# Harmonic ring-parameter law and the error of linear interpolation

A film that loses two components one after the other takes a time that is the sum of two times. Its etch rate therefore follows from adding reciprocal rates. A model with two cells per period shows this in closed form, here for a norbornene-maleic anhydride resist in an HBr plasma.

## Composition and premises

The ring parameter $r$ is the mass of ring carbon divided by the total mass. The convention here counts a carbon atom as ring carbon if it belongs to a ring made of carbon atoms alone. The anhydride ring contains oxygen, so its carbon atoms belong to the remainder.

The model polymer alternates one norbornene unit, $\mathrm{C_7H_{10}}$, with one maleic anhydride unit, $\mathrm{C_4H_2O_3}$, and its end groups are left out. The repeat unit is $\mathrm{C_{11}H_{12}O_3}$ with seven ring carbon atoms:

$$r=\frac{7m_\mathrm{C}}{11m_\mathrm{C}+12m_\mathrm{H}+3m_\mathrm{O}}.$$

With atomic masses of 12.011 amu for C, 1.008 amu for H and 15.999 amu for O, $r$ = 0.437.

The model rests on three premises:

1. Ring carbon and remainder have equal density, so the mass fraction $r$ is also the thickness fraction.
2. The two components are removed one after the other.
3. Each component recedes at its pure-component rate, $a$ for ring carbon and $b$ for the remainder. The plasma conditions are fixed and enter through $a$ and $b$.

The assumed rates are $a$ = 1.0 nm/s and $b$ = 3.0 nm/s. All rates and times below are results of this model.

## The general law

A film of thickness $h$ contains ring carbon of total thickness $rh$ and remainder of total thickness $(1-r)h$. The removal times are $rh/a$ and $(1-r)h/b$. Setting their sum equal to $h/R$ defines the mean rate $R$:

$$\frac{1}{R}=\frac{r}{a}+\frac{1-r}{b},\qquad R=\frac{ab}{(1-r)a+rb}.$$

The order of the layers does not enter the sum.

## The smallest model: two cells

Take one column of the film as a repeating pair of cells with period $d$. The ring cell has thickness $rd$, and the remainder cell has thickness $(1-r)d$. The exposed cell leaves as a whole, with a constant probability per unit time: $k_A$ for a ring cell and $k_B$ for a remainder cell.

A column of ring cells alone recedes at the mean rate $k_A rd$, which must equal $a$. The same argument for the remainder gives

$$k_A=\frac{a}{rd},\qquad k_B=\frac{b}{(1-r)d}.$$

Let $p(t)$ be the probability that a ring cell is exposed. Removing a ring cell exposes a remainder cell, and removing a remainder cell exposes the next ring cell:

$$\frac{dp}{dt}=-k_A\,p+k_B(1-p).$$

If a ring cell is on top at $t=0$, the solution is

$$p(t)=p_s+(1-p_s)e^{-Kt},\qquad K=k_A+k_B,$$

$$p_s=\frac{k_B}{k_A+k_B}=\frac{rb}{(1-r)a+rb}=\frac{rR}{a}.$$

Ring cells leave at the mean frequency $k_A p$ and take the thickness $rd$ with them. Remainder cells leave at the frequency $k_B(1-p)$ and take $(1-r)d$. The mean velocity of the surface is thus

$$v(t)=k_A rd\,p+k_B(1-r)d\,(1-p)=a\,p+b\,(1-p).$$

In the steady state, $a p_s=rR$ and $b(1-p_s)=(1-r)R$. Their sum is $R$, so the two-cell model gives the harmonic law for every period $d$.

Integrating $v$ from $0$ to $t$ gives the mean depth, including the start:

$$Z(t)=Rt+\delta\left(1-e^{-Kt}\right),\qquad \delta=\frac{(a-b)(1-p_s)}{K}.$$

The second term stays bounded, so $Z/t\to R$ as $t\to\infty$. For an assumed period of 1.0 nm, $\delta$ = −0.0788 nm. The negative sign records that the column starts with its slower component.

## Where the linear rule goes wrong

The linear rule sets

$$L=ra+(1-r)b.$$

The steady velocity has the same form, $R=p_s a+(1-p_s)b$, but its weights are fractions of time. The linear rule replaces them by fractions of mass. In the model resist, ring carbon makes up 43.7 % of the mass but is exposed for 70.0 % of the time. The slower component stays at the surface longer and so receives more weight.

The ratio of the two rates follows by multiplication:

$$\frac{L}{R}=\bigl[ra+(1-r)b\bigr]\left[\frac{r}{a}+\frac{1-r}{b}\right]
=r^2+(1-r)^2+r(1-r)\left(\frac{a}{b}+\frac{b}{a}\right).$$

Since $r^2+(1-r)^2=1-2r(1-r)$,

$$\boxed{\frac{L}{R}=1+r(1-r)\frac{(a-b)^2}{ab}}$$

For $0<r<1$ and $a\neq b$ the added term is positive, so the linear rule overestimates the rate. The two rules agree at $r=0$, at $r=1$ and for $a=b$. Exchanging $a$ and $b$ leaves the factor unchanged.

The mean etch rate is plotted against the ring parameter $r$ for the harmonic law and the linear rule, with $a$ = 1.0 nm/s and $b$ = 3.0 nm/s held fixed. The harmonic curve sags below the straight line everywhere between the common end points. The vertical line marks the model resist at $r$ = 0.437.

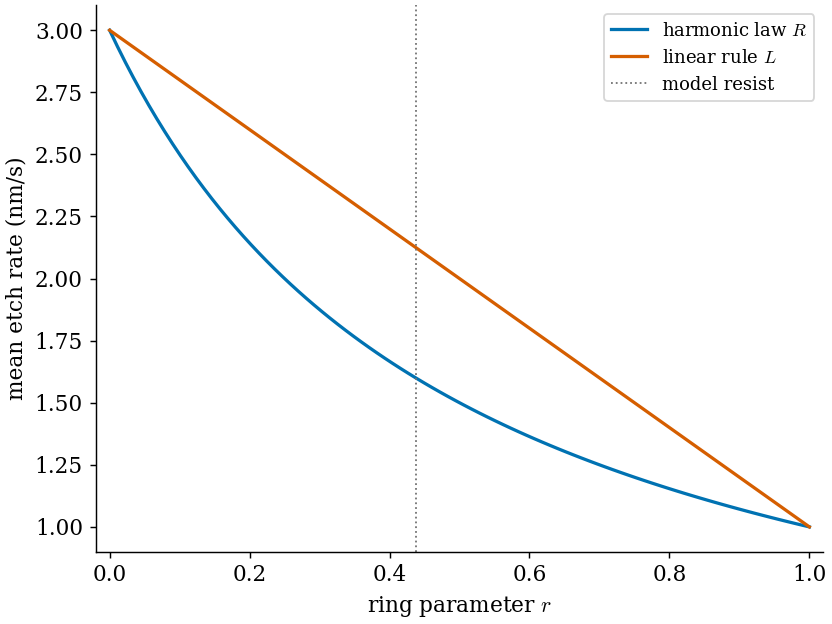

Because $r(1-r)=\tfrac14-(r-\tfrac12)^2$, the factor is largest at $r=\tfrac12$, where it equals $(a+b)^2/(4ab)$. For the assumed rates this maximum is 1.33.

## Numbers for the model resist

| Method | Mean rate (nm/s) |
|---|---:|
| Two-cell model, $ap_s+b(1-p_s)$ | 1.60 |
| General harmonic law, $R$ | 1.60 |
| Linear rule, $L$ | 2.13 |

The overestimate factor is 1.33. For a film of thickness $h$ = 200 nm, the linear rule predicts an etch time of 94.1 s, while the harmonic law gives 125 s. If the etch stops at the linear prediction, a film receding at the mean rate $R$ still has the thickness

$$h_\mathrm{left}=h\left(1-\frac{R}{L}\right),$$

which is 49.4 nm here.

## Interpolating between two mixed films

The pure components are not needed as end points. Take two films with ring parameters $r_1$ and $r_2$, the same $a$ and $b$, and rates $R_1$ and $R_2$. For an intermediate film, write

$$r=wr_1+(1-w)r_2,\qquad w=\frac{r_2-r}{r_2-r_1}.$$

The reciprocal rate is linear in $r$, so

$$\frac1R=\frac{w}{R_1}+\frac{1-w}{R_2}.$$

This is the original law with $r,a,b$ replaced by $w,R_1,R_2$. Linear interpolation between the two rates therefore overestimates $R$ by the factor

$$1+w(1-w)\frac{(R_1-R_2)^2}{R_1R_2}.$$

Let two model films have $r_1$ = 0.30 and $r_2$ = 0.60. Their rates are 1.88 nm/s and 1.36 nm/s, and the resist lies between them with $w$ = 0.542. The factor is now 1.025, closer to one than the factor 1.328 obtained from the pure components. Interpolating $1/R$ instead of $R$ removes the error under the three premises, for either pair of end points.